\section*{Question}

\textbf{Rashba parameter from beat nodes in an AlGaN/GaN channel: what does it cost to leave out the Zeeman term?}

I am working with a model of a gated AlGaN/GaN channel that has one occupied subband and a sheet density of 10¹³ cm$^{-2}$ at zero gate voltage. For a linear spin splitting $2\alpha k$, I get the Rashba parameter from the densities $n_-$ and $n_+$ of the lower and upper spin branches,
\begin{equation}\label{eq:alpha}
\alpha=\frac{\hbar^2}{m}\sqrt{\pi}\,\bigl(\sqrt{n_-}-\sqrt{n_+}\bigr),
\end{equation}
and I get the density difference from the spacing of the beat nodes of the quantum oscillations,
\begin{equation}\label{eq:spacing}
\Delta\Bigl(\frac1B\Bigr)=\frac{e}{h\,(n_--n_+)}.
\end{equation}
As round model values I assume a mass $m$ of 0.2 free-electron masses, a $g$ factor of 2 and an $\alpha$ of 1 meV\,nm. I want to compare zero gate voltage with a gate voltage of −2 V.

Neither formula contains $g$. At which step is the action of the perpendicular field on the spin dropped, and what is the first correction? Is it enough to check that the Zeeman energy is small against $2\alpha k_F$? Could the error look like a gate dependence of $\alpha$?

\section*{Answer}

Equation \eqref{eq:alpha} is a zero-field relation and needs no correction. Equation \eqref{eq:spacing} assumes that the spin stays along the in-plane Rashba field while the electron goes round its cyclotron orbit. With the cyclotron frequency $\omega_c=eB/m$, the condition for this is
\begin{equation}\label{eq:condition}
|\hbar\omega_c-g\mu_BB|\ll 2\alpha k_F .
\end{equation}
A small Zeeman energy is therefore not enough, because the cyclotron energy enters beside it with the opposite sign. In your model the two nodes at the highest fields give an $\alpha$ that is too small by 9.1\,\% at either gate voltage. An apparent gate dependence arises when different nodes are used at the two voltages.

\subsection*{Model and conventions}

Take independent electrons of charge $-e$, with $e>0$, in one parabolic subband in the $xy$ plane. The field $B>0$ points along $z$, and the units are SI. With the kinetic momentum $\mathbf\Pi=\mathbf p+e\mathbf A$ and the Pauli matrices $\sigma_i$, the Hamiltonian is
\begin{equation}\label{eq:H}
H=\frac{\Pi_x^2+\Pi_y^2}{2m}+\frac{\alpha}{\hbar}\bigl(\sigma_x\Pi_y-\sigma_y\Pi_x\bigr)+\frac12 g\mu_BB\,\sigma_z ,
\end{equation}
where $\mu_B=e\hbar/2m_e$ and $m_e$ is the free-electron mass. The last term fixes the sign convention for $g$. The spectrum found below depends on $\alpha^2$, so I take $\alpha>0$. I use the abbreviations
\begin{equation}
\ell^2=\frac{\hbar}{eB},\qquad k_R=\frac{m\alpha}{\hbar^2},\qquad \gamma=\frac{g\mu_BB}{\hbar\omega_c}=\frac{gm}{2m_e},\qquad \eta=1-\gamma .
\end{equation}
The numbers $\gamma$ and $\eta$ are independent of $B$.

Two further premises define the oscillations. The Fermi energy $E_F>0$ keeps its zero-field value as $B$ is swept, and $n_\pm$ denote the zero-field densities at that energy. The signal is the first harmonic of the density of states at $E_F$, and a node is a field at which the contributions of the two branches are in antiphase.

\subsection*{The zero-field densities}

At $B=0$ the two branches are $E_\pm=\hbar^2k^2/2m\pm\alpha k$. Setting each equal to $E_F$ gives two Fermi circles, with radii
\begin{equation}
k_\pm=k_F\mp k_R,\qquad k_F=\sqrt{k_R^2+2mE_F/\hbar^2},
\end{equation}
so that $k_F$ is their mean. Each circle holds the density $n_\pm=k_\pm^2/4\pi$. Hence $2k_R=k_--k_+=2\sqrt\pi\,(\sqrt{n_-}-\sqrt{n_+})$, which is Eq.~\eqref{eq:alpha}. The sum and the difference of the densities are
\begin{equation}\label{eq:dens}
n=n_-+n_+=\frac{k_F^2+k_R^2}{2\pi},\qquad \delta n=n_--n_+=\frac{k_Fk_R}{\pi}.
\end{equation}
The difference defines a field $B_R$, which measures the Rashba splitting against the cyclotron energy:
\begin{equation}\label{eq:BR}
B_R=\frac{h\,\delta n}{e},\qquad \frac{B_R}{B}=2k_Fk_R\ell^2=\frac{2\alpha k_F}{\hbar\omega_c}.
\end{equation}

\subsection*{Where the assumption enters}

Equation \eqref{eq:spacing} comes from quantising each Fermi circle separately. The Onsager rule, which applies to a large orbit on which the state follows one branch adiabatically, reads $\pi k_\pm^2\ell^2=2\pi(N+\frac12)-\varphi$, with an integer $N$ and the Berry phase $\varphi$. A spin that stays in the plane and turns once per orbit has $\varphi=\pi$ modulo $2\pi$. A level of either branch then lies at $E_F$ whenever
\begin{equation}\label{eq:onsager}
N_\pm^{(0)}=\frac{k_\pm^2\ell^2}{2}=\frac{h\,n_\pm}{eB}
\end{equation}
is an integer. The two oscillations $\cos 2\pi N_\pm^{(0)}$ are in antiphase when $B_R/B=j+\frac12$ with $j=0,1,2,\dots$ These fields are spaced by $1/B_R$ in $1/B$, which is Eq.~\eqref{eq:spacing}.

The assumption is the statement that the spin stays in the plane. To see what it requires, treat the orbital motion as classical. The Lorentz force turns the wave vector anticlockwise, $\mathbf k=k_F(\cos\theta,\sin\theta)$ with $\theta=\omega_ct$, and the spin feels
\begin{equation}
H_s(t)=\alpha k_F\,(\sigma_x\sin\theta-\sigma_y\cos\theta)+\tfrac12 g\mu_BB\,\sigma_z .
\end{equation}
Pass to the frame that turns with $\mathbf k$ by writing the spinor as $U\chi$, with $U=\exp(-i\theta\sigma_z/2)$. The spinor $\chi$ evolves under the time-independent Hamiltonian
\begin{equation}\label{eq:rot}
U^\dagger H_sU-i\hbar\,U^\dagger\dot U=-\alpha k_F\,\sigma_y-\tfrac12\bigl(\hbar\omega_c-g\mu_BB\bigr)\sigma_z .
\end{equation}
The rotation contributes a term along $z$ of the same form as the Zeeman term. The stationary spin direction is tilted out of the plane by an angle $\vartheta$ with
\begin{equation}\label{eq:tilt}
\tan\vartheta=\frac{|\hbar\omega_c-g\mu_BB|}{2\alpha k_F}=|\eta|\,\frac{B}{B_R}.
\end{equation}
A small tilt is the condition \eqref{eq:condition}. Setting $g=0$ gives $\eta=1$ and leaves a tilt. The tilt vanishes at $\eta=0$, where the Zeeman and cyclotron energies are equal.

\subsection*{Landau levels without the assumption}

The Hamiltonian \eqref{eq:H} can be diagonalised without a classical orbit. Since $[\Pi_x,\Pi_y]=-i\hbar eB$, the operator $a=\ell(\Pi_x-i\Pi_y)/(\sqrt2\,\hbar)$ obeys $[a,a^\dagger]=1$. In the spin basis $\uparrow,\downarrow$ along $z$,
\begin{equation}
\frac{H}{\hbar\omega_c}=a^\dagger a+\frac12+\frac{\gamma}{2}\sigma_z+\sqrt\rho\begin{pmatrix}0&ia\\-ia^\dagger&0\end{pmatrix},\qquad \rho=2k_R^2\ell^2 .
\end{equation}
The oscillator state $|0,\downarrow\rangle$ is uncoupled and has the energy $\eta\hbar\omega_c/2$. For $N\ge1$ the states $|N-1,\uparrow\rangle$ and $|N,\downarrow\rangle$ form a closed pair, on which
\begin{equation}
\frac{H}{\hbar\omega_c}=\begin{pmatrix}N-\eta/2&i\sqrt{\rho N}\\-i\sqrt{\rho N}&N+\eta/2\end{pmatrix}.
\end{equation}
The eigenvalues give the levels
\begin{equation}\label{eq:levels}
\frac{E_{N,\pm}}{\hbar\omega_c}=N\pm\sqrt{\frac{\eta^2}{4}+\rho N},
\end{equation}
each with $eB/h$ states per unit area. The two diagonal entries differ by $\eta$ because the partners differ by one Landau index as well as by their spin. This is the same combination as in Eq.~\eqref{eq:rot}.

Now treat $N$ as continuous and ask at which $N$ each branch reaches a given energy $y=E/\hbar\omega_c$. Squaring Eq.~\eqref{eq:levels} gives $(y-N)^2=\eta^2/4+\rho N$, with the roots
\begin{equation}\label{eq:roots}
N_\pm=y+\frac\rho2\mp\frac\Phi2,\qquad \Phi=\sqrt{4\rho y+\rho^2+\eta^2}.
\end{equation}
For $y>|\eta|/2$ both roots are positive. The root $N_+$ lies below $y$ and belongs to the upper branch, and $N_-$ lies above $y$ and belongs to the lower branch.

At the Fermi energy $y=(k_F^2-k_R^2)\ell^2/2$. It follows that $2y+\rho=(k_F^2+k_R^2)\ell^2$ and $4\rho y+\rho^2=(2k_Fk_R\ell^2)^2$. With Eqs.~\eqref{eq:dens} and \eqref{eq:BR}, the sum and the difference of the roots become
\begin{equation}\label{eq:phase}
\nu=N_-+N_+=\frac{hn}{eB},\qquad \Phi=N_--N_+=\sqrt{\frac{B_R^2}{B^2}+\eta^2}.
\end{equation}
The sum agrees with the Onsager result \eqref{eq:onsager} for every $\eta$. The whole effect of dropping the assumption is the term $\eta^2$ in the difference.

\subsection*{The nodes}

For $y>|\eta|/2$ the density of states per unit area is
\begin{equation}
D(E)=\frac{eB}{h}\sum_{s=\pm}\frac{dN_s}{dE}\sum_{N}\delta(N_s-N).
\end{equation}
The inner sum may run over all integers, because $N_s>0$. Poisson's summation formula turns it into $1+2\sum_{p\ge1}\cos2\pi pN_s$. Equation \eqref{eq:roots} gives $dN_\pm/dy=1\mp w$ with $w=\rho/\Phi$, so the first harmonic is
\begin{equation}
\begin{aligned}
D_1&=\frac{m}{\pi\hbar^2}\bigl[(1+w)\cos2\pi N_-+(1-w)\cos2\pi N_+\bigr]\\
&=\frac{2m}{\pi\hbar^2}\bigl[\cos\pi\nu\,\cos\pi\Phi-w\sin\pi\nu\,\sin\pi\Phi\bigr].
\end{aligned}
\end{equation}
The fast oscillation has the phase $\pi\nu$, so it gives the total density $n$ without any correction. Its envelope is proportional to $(\cos^2\pi\Phi+w^2\sin^2\pi\Phi)^{1/2}$. At antiphase the envelope is a fraction $w$ of its maximum, and $\Phi\ge B_R/B$ implies $w\le k_R/k_F$. Multiplying either contribution by a positive damping factor changes the depth of a node and leaves the antiphase condition as it is.

That condition is $\Phi=j+\frac12$, and by Eq.~\eqref{eq:phase} it places the nodes at
\begin{equation}\label{eq:nodes}
\frac{1}{B_j}=\frac{x_j}{B_R},\qquad x_j=\sqrt{\bigl(j+\tfrac12\bigr)^2-\eta^2},\qquad j+\tfrac12>|\eta| .
\end{equation}
Two things follow. First, for $|\eta|\ge\frac12$ the node $j=0$, which Eq.~\eqref{eq:onsager} puts at $B=2B_R$, does not exist. Second, Eq.~\eqref{eq:tilt} gives $\sin\vartheta=|\eta|/(j+\frac12)$ at node $j$. The tilt at a given node is independent of $\alpha$ and of the density: a larger splitting moves that node to a proportionally higher field. The assumption thus improves with the node index, and raising the density does not help at a fixed index.

\subsection*{The first correction}

The spacing of adjacent nodes is Eq.~\eqref{eq:spacing} multiplied by a stretch factor,
\begin{equation}\label{eq:stretch}
\frac1{B_{j+1}}-\frac1{B_j}=\frac{e}{h\,\delta n}\,S_j,\qquad S_j=x_{j+1}-x_j .
\end{equation}
Expanding the root for $|\eta|<j+\frac12$ gives $x_j=j+\frac12-\eta^2/(2j+1)+O(\eta^4)$, and therefore
\begin{equation}\label{eq:first}
S_j=1+\frac{2\eta^2}{(2j+1)(2j+3)}+O(\eta^4).
\end{equation}
This is the first correction. Its sign holds to all orders: for $\eta\neq0$ the slope $dx_j/dj=(j+\frac12)/x_j$ exceeds one and decreases with $j$, so $S_j$ exceeds one and decreases towards one.

If you read the spacing with Eq.~\eqref{eq:spacing}, you obtain the apparent difference $\delta n/S_j$. To carry this over to $\alpha$, put $n_\pm=(n\mp\delta n)/2$ into Eq.~\eqref{eq:alpha} and expand:
\begin{equation}
\alpha=\frac{\hbar^2}{m}\sqrt{\frac{\pi}{2n}}\;\delta n\,\Bigl[1+\frac{\delta n^2}{8n^2}+\dots\Bigr].
\end{equation}
Up to relative terms of order $(\delta n/n)^2$, the apparent Rashba parameter is then
\begin{equation}\label{eq:app}
\frac{\alpha_{\rm app}}{\alpha}=\frac1{S_j}=1-\frac{2\eta^2}{(2j+1)(2j+3)}+O(\eta^4).
\end{equation}
The uncorrected analysis underestimates $\alpha$.

\subsection*{Size of the correction in your channel}

Your assumed mass and $g$ factor give $\gamma$ = 0.20 and $\eta$ = 0.80. The node $j=0$ is absent, and the node at the highest field is $j=1$.

For the gate I take a parallel-plate capacitor with an assumed barrier thickness $d$ of 25 nm and an assumed relative permittivity $\kappa$ of 9, so that $n(V)=n(0)+\kappa\varepsilon_0V/ed$. I give $\alpha$ the same value at both voltages, so that any change in $\alpha_{\rm app}$ is produced by the analysis. All the numbers that follow belong to this model. Equations \eqref{eq:dens}, \eqref{eq:BR} and \eqref{eq:nodes} give:

\begin{center}
\begin{tabular}{lcc}
\hline
Gate voltage (V) & 0 & −2 \\
\hline
$n$ (cm$^{-2}$) & 10¹³ & 6.02 × 10¹² \\
$\delta n$ (cm$^{-2}$) & 6.62 × 10¹⁰ & 5.14 × 10¹⁰ \\
$E_F$ (meV) & 120 & 72.1 \\
$2\alpha k_F$ (meV) & 1.59 & 1.23 \\
$B_R$ (T) & 2.74 & 2.13 \\
$B_1$ (T) & 2.16 & 1.67 \\
$B_2$ (T) & 1.16 & 0.897 \\
$B_3$ (T) & 0.804 & 0.624 \\
$B_4$ (T) & 0.618 & 0.480 \\
\hline
\end{tabular}
\end{center}

The requirement $E_F>|\eta|\hbar\omega_c/2$ is met at all these nodes. The bound $k_R/k_F$ on the depth parameter $w$ and the term $\delta n^2/8n^2$ are both larger at the lower density, where they are 0.0043 and 9.1 × 10⁻⁶. The stretch factors depend on $j$ and $\eta$ alone, so one table serves both voltages:

\begin{center}
\begin{tabular}{cccc}
\hline
Nodes & $S_j-1$, Eq.~\eqref{eq:first} & $S_j-1$, Eq.~\eqref{eq:stretch} & $1-\alpha_{\rm app}/\alpha$ \\
\hline
1, 2 & 8.53\,\% & 9.97\,\% & 9.06\,\% \\
2, 3 & 3.66\,\% & 3.88\,\% & 3.74\,\% \\
3, 4 & 2.03\,\% & 2.10\,\% & 2.05\,\% \\
\hline
\end{tabular}
\end{center}

The last column uses the full $S_j$. The first correction accounts for 86\,\% of the stretch for the first pair and for more in the other two rows. The first pair with a stretch below one per cent is $j=5,6$. To use it you must resolve nodes down to 0.42 T at zero gate voltage and down to 0.33 T at the other voltage.

Your proposed check can be made at the node $B_1$ for zero gate voltage. There the Zeeman energy is 0.250 meV, or 0.16 of the Rashba splitting. Keeping that energy and omitting the rotation term in Eq.~\eqref{eq:rot} amounts to replacing $\eta^2$ by $\gamma^2$, and Eq.~\eqref{eq:first} would then predict a stretch of 0.53\,\%. The cyclotron energy at that node is 1.25 meV, however, and the spin is tilted by 32 degrees. The check underestimates the first correction by the factor $(\eta/\gamma)^2$ = 16.

With $g=0$, the stretch of the first pair from Eq.~\eqref{eq:stretch} would be 17.3\,\% instead of 9.97\,\%. In your model the Zeeman term reduces the error, because it cancels part of the rotation term.

The stretch $S_j-1$ from Eq.~\eqref{eq:stretch}, which depends on $j$ and $\eta$ alone, is plotted against $|\eta|$ for the three pairs of nodes, together with the first correction, Eq.~\eqref{eq:first}, for the pair 1, 2. The stretch is smaller for nodes of higher index, and the first correction falls increasingly short of the full result as $|\eta|$ grows. The vertical lines show how the Zeeman term moves your channel down the curves, from $\eta=1$ at $g=0$ to $\eta$ = 0.80.

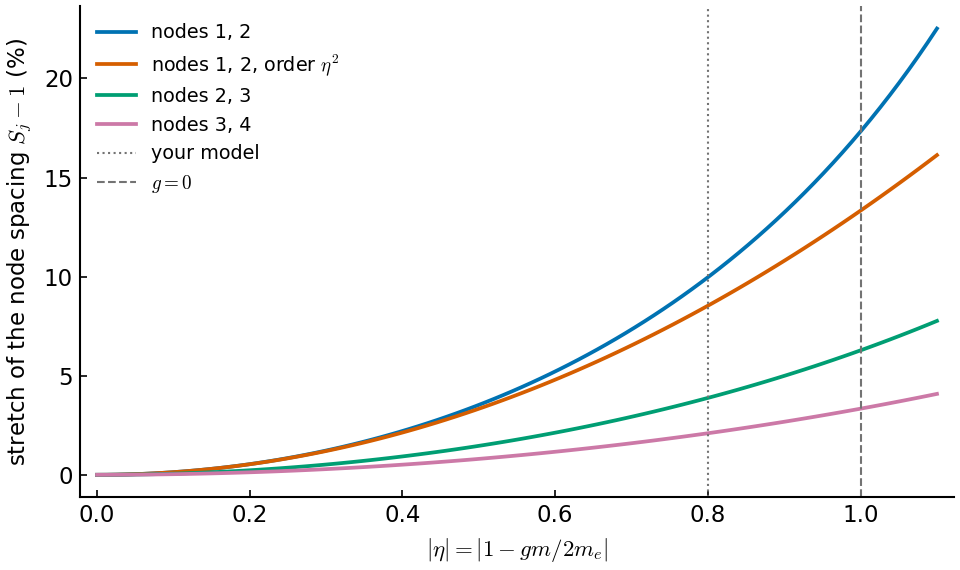

\subsection*{Apparent gate dependence}

If you use the same pair of nodes at both voltages, $S_j$ cancels from the ratio of the two values of $\alpha_{\rm app}$, to the accuracy of Eq.~\eqref{eq:app}. This remains true when $\alpha$ itself changes with the gate voltage, provided that $\eta$ does not.

The cancellation is lost when a fixed field range selects different nodes at the two voltages. Assume that nodes can be resolved above 0.7 T. At zero gate voltage you then see $j=1,2,3$, and their mean spacing is stretched by $(x_3-x_1)/2$ = 1.069. At −2 V the third node has dropped below the threshold, and the remaining pair is stretched by $S_1$ = 1.100. Equations \eqref{eq:alpha} and \eqref{eq:spacing} return 0.935 meV\,nm and 0.909 meV\,nm, respectively. You would infer that the gate lowers $\alpha$ by 2.8\,\%, although $\alpha$ is constant in the model.

\subsection*{Removing the correction}

Squaring Eq.~\eqref{eq:nodes} shows that $1/B_j^2$ is a linear function of $(j+\frac12)^2$, with slope $1/B_R^2$ and intercept $-\eta^2/B_R^2$. Taking differences eliminates $\eta$, and taking second differences eliminates the index too:
\begin{equation}\label{eq:fix}
\frac1{B_{j+1}^2}-\frac1{B_j^2}=\frac{2(j+1)}{B_R^2},\qquad
\frac1{B_{j+1}^2}-\frac2{B_j^2}+\frac1{B_{j-1}^2}=\frac{2}{B_R^2}.
\end{equation}
Three consecutive nodes thus determine $B_R$ without knowledge of $g$ or $j$. The first relation then gives $j$, and Eq.~\eqref{eq:nodes} gives $|\eta|$. Two nodes suffice when their index is known. In your model the ratio $B_j/B_{j+1}=x_{j+1}/x_j$ identifies it, being 1.87 for $j=1$ and 1.44 for $j=2$ at either voltage.

The two relations differ in their sensitivity to reading errors. Let each node field have a relative error of at most $u$. Linearising Eq.~\eqref{eq:fix} and choosing the least favourable signs bounds the relative error of $B_R$ by $(x_j^2+x_{j+1}^2)\,u/[2(j+1)]$ for two nodes and by $(2x_j^2+1)\,u$ for three. The factor multiplying $u$ is 1.8 for the nodes 1, 2 and 12 for the nodes 1, 2, 3, so the two-node form has the smaller bound once the index is settled.

With $\delta n=eB_R/h$ from Eq.~\eqref{eq:fix} and $n$ from the fast oscillation, Eq.~\eqref{eq:alpha} returns the assumed $\alpha$ at both gate voltages. This procedure holds to all orders in $\eta$ under the premises used: one parabolic subband of independent electrons, a splitting linear in $k$, a perpendicular field, a fixed Fermi energy above $|\eta|\hbar\omega_c/2$, and nodes read from the first harmonic.